# Negative energy on a line and in a snapshot

**Lecturer:** Conventions first. $\rho$ is the normal-ordered energy density $T_{00}=\tfrac12(\dot\phi^2+c^2|\nabla\phi|^2)$ of a free, massless, minimally coupled scalar, with zero value in the vacuum. A bar is an average with Lorentzian weight: $t_0/[\pi(t^2+t_0^2)]$ in time at a fixed point, or $\ell/[\pi(x^2+\ell^2)]$ along $x$ at $t=0$, $y=z=0$. A floor is a lower bound on $\langle\bar\rho\rangle$ for every state with finite expectation values.

## The wrong attempt

**Student:** Here is my attempt, which you have marked **wrong**.

1. In 3+1 dimensions the time average obeys $\langle\bar\rho\rangle\ge-3\hbar/(32\pi^2c^3t_0^4)$.
2. Waves cover $\ell=ct_0$ in the time $t_0$, so the average along $x$ has the same floor with $ct_0$ replaced by $\ell$.
3. Hence every snapshot obeys $\langle\bar\rho\rangle\ge-3\hbar c/(32\pi^2\ell^4)$. For $\ell=$ 30 mm this is −3.71 × 10⁻²² J/m³.

I object to the mark. The replacement works for squeezed microwaves on a niobium transmission line.

**Lecturer:** On the line it does, and we shall prove it. In 3+1 dimensions one squeezed packet breaks line 3.

## The symptom

**Lecturer:** Write $\phi=Ub+U^*b^\dagger+\dots$, with the modes orthogonal to $b$ in their vacuum. Take momentum amplitude $\psi(\mathbf k)=(a/\sqrt\pi)\,k^{-1/2}e^{-ka}$, which is normalised and gives

$$U=\frac{a}{\pi}\sqrt{\frac{\hbar}{c}}\;\frac{1}{r^2+(a+ict)^2}.$$

Squeeze $b$ so that $\langle b^\dagger b\rangle=\sinh^2\eta$ and $\langle b^2\rangle=\sinh\eta\cosh\eta$. Then

$$\langle\rho\rangle=D\sinh^2\eta+\mathrm{Re}(P)\sinh\eta\cosh\eta,$$

with $D=|\dot U|^2+c^2|\nabla U|^2$ and $P=\dot U^2+c^2(\nabla U)^2$. At $t=0$,

$$D=\frac{4\hbar c\,a^2}{\pi^2(r^2+a^2)^3},\qquad P=\frac{4\hbar c\,a^2(r^2-a^2)}{\pi^2(r^2+a^2)^4}.$$

**Student:** The first term is positive. Why should the sum be negative after averaging?

**Lecturer:** For small $\eta$ the second term is linear and the first quadratic. If $\bar P$ is real and negative, the minimum over $\eta$ lies at $\tanh(2\eta)=|\bar P|/\bar D$ and equals

$$\langle\bar\rho\rangle_{\min}=\tfrac12\left(\sqrt{\bar D^2-\bar P^2}-\bar D\right)<0 .$$

Now let $a\to0$ at fixed $\ell$. The weight tends to $1/(\pi\ell)$ across the packet, so

$$a^3\bar D\to\frac{3\hbar c}{2\pi^2\ell},\qquad a^3\bar P\to-\frac{\hbar c}{\pi^2\ell},\qquad a^3\langle\bar\rho\rangle_{\min}\to-\frac{(3-\sqrt5)\,\hbar c}{4\pi^2\ell}.$$

The average falls as $-1/a^3$, while your floor does not contain $a$. No floor for this snapshot average exists.

## The faulty line

**Student:** Then line 1 must be false too.

**Lecturer:** Line 1 is true. The second line is the faulty one: it treats the average along $x$ as if it damped the same terms as the average in time. The proof of line 1 shows the difference.

## The mended derivation

**Lecturer:** In $d$ space dimensions, with $[a_{\mathbf k},a^\dagger_{\mathbf k'}]=\delta(\mathbf k-\mathbf k')$ and $\omega=ck$, the mode expansion gives at $t=0$, $\mathbf x=0$

$$\rho=\frac{\hbar}{2(2\pi)^d}\iint d^dk\,d^dk'\,M\left[a^\dagger_{\mathbf k}a_{\mathbf k'}-\frac{1}{2}\left(a_{\mathbf k}a_{\mathbf k'}+a^\dagger_{\mathbf k}a^\dagger_{\mathbf k'}\right)\right],\quad M=\frac{\omega\omega'+c^2\,\mathbf k\cdot\mathbf k'}{\sqrt{\omega\omega'}}.$$

The time average multiplies the $a^\dagger a$ term by $e^{-|\omega-\omega'|t_0}$ and the two pair terms by $e^{-(\omega+\omega')t_0}$. These factors differ by

$$e^{-|\omega-\omega'|t_0}-e^{-(\omega+\omega')t_0}=\int_0^{\min(\omega,\omega')}2t_0\,e^{-(\omega-s)t_0}e^{-(\omega'-s)t_0}\,ds .$$

The integrand is a product of one function of $\omega$ and the same function of $\omega'$. $M$ is a sum of such products. The difference therefore contributes a sum of terms $B^\dagger B\ge0$, and dropping it lowers the average.

**Student:** What remains still has pair terms.

**Lecturer:** They complete a square. All terms now carry $e^{-(\omega+\omega')t_0}$, so each product in $M$ supplies one operator $A$, linear in the $a_{\mathbf k}$, with

$$A^\dagger A-\frac{1}{2}\left(A^2+(A^\dagger)^2\right)=-\frac{1}{2}(A-A^\dagger)^2-\frac{1}{2}[A,A^\dagger]\ge-\frac{1}{2}[A,A^\dagger],$$

because $i(A-A^\dagger)$ is Hermitian. With $M(\mathbf k,\mathbf k)=2\omega$ the commutators add up to

$$\langle\bar\rho\rangle\ge-\frac{\hbar}{2}\int\frac{d^dk}{(2\pi)^d}\,\omega\,e^{-2\omega t_0}.$$

For $d=3$ this is $-3\hbar/(32\pi^2c^3t_0^4)$, your line 1. The free electromagnetic field has two polarisations, each with this same sum, so its floor is twice as deep. For $d=1$ and wave speed $v$ it is $-\hbar/(8\pi vt_0^2)$, an energy per length.

**Student:** And the niobium line?

**Lecturer:** Model it as an infinite, lossless, dispersionless line with capacitance $C'$ and inductance $L'$ per length. With node flux $\Phi$ and $\phi=\sqrt{C'}\,\Phi$, its energy per length is $\tfrac12(\dot\phi^2+v^2\phi'^2)$, where $v=1/\sqrt{L'C'}$. That is the case $d=1$.

Now average along $x$ instead. The $a^\dagger a$ term gets $e^{-|k_x-k_x'|\ell}$ and the pair terms get $e^{-|k_x+k_x'|\ell}$. On the line, waves in opposite directions have $\omega\omega'+v^2kk'=0$, so $M$ removes them. For waves in the same direction $|k+k'|=|k|+|k'|$, and the proof runs as before with $vt_0=\ell$:

$$\langle\bar\rho\rangle_{\text{line}}\ge-\frac{\hbar v}{8\pi\ell^2}.$$

In 3+1 dimensions $k_x+k_x'=0$ leaves a pair undamped at any frequency, and $M$ does not vanish unless $\mathbf k$ and $\mathbf k'$ are antiparallel. The square can no longer be completed with damped operators.

**Student:** Then I average over $y$ and $z$ as well.

**Lecturer:** That does not rescue the claim. By a theorem of Ford, Helfer and Roman, the free massless minimally coupled scalar in 3+1 dimensions has states with arbitrarily large negative energy in a given region at a fixed time.

## The size of the error

**Student:** Give me numbers at my $\ell$.

**Lecturer:** On the model line, with an assumed $v=$ 1.2 × 10⁸ m/s, the snapshot floor is −5.59 × 10⁻²⁵ J/m. Take a right-moving squeezed packet with

$$\dot U(0,x)=-i\sqrt{\frac{\hbar v}{\pi}}\,\frac{\ell}{(\ell-ix)^2}.$$

It has $\bar D=3\hbar v/(4\pi\ell^2)$ and $\bar P=-\hbar v/(8\pi\ell^2)$. The best squeezing gives −2.35 × 10⁻²⁶ J/m, a fraction 0.0420 of the floor. Replacing $vt_0$ by $\ell$ causes no error here.

Now put microwaves in free space, with the scalar as their model. Choose $a=$ 3 mm, so the mean frequency $c/(2\pi a)$ is 15.9 GHz. The averages at this finite $a$ give

$$\langle\bar\rho\rangle_{\min}=\text{−7.58 × 10⁻¹⁹}\ \text{J/m}^3 .$$

Your floor was −3.71 × 10⁻²² J/m³. The packet lies below it by a factor of 2050.

**Student:** So my formula needs a larger coefficient.

**Lecturer:** No coefficient can repair it. For $a\to0$ the factor grows as $\frac{8}{3}(3-\sqrt5)(\ell/a)^3$, so halving $a$ multiplies it by eight in that limit. Keep the time-average floor in 3+1 dimensions, and use the replacement of $vt_0$ by $\ell$ on the 1+1 dimensional line.

The curve for the squeezed packet crosses your floor while $a$ is still larger than $\ell$, and it keeps climbing as $a$ shrinks. Plotted against $a$ is the packet's lowest snapshot average in 3+1 dimensions, divided by your floor, at fixed $\ell=$ 30 mm. The second curve is the limiting law for $a\to0$, which the packet follows closely at small $a$.

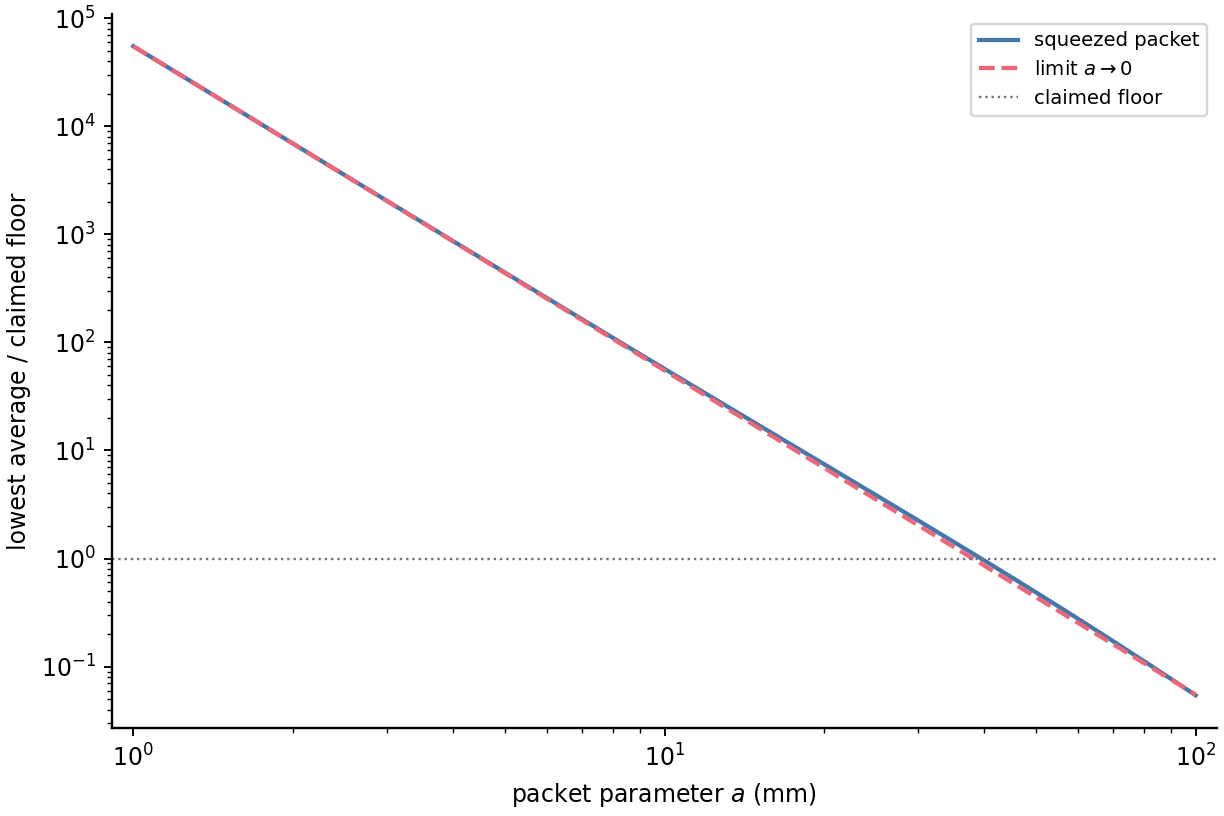

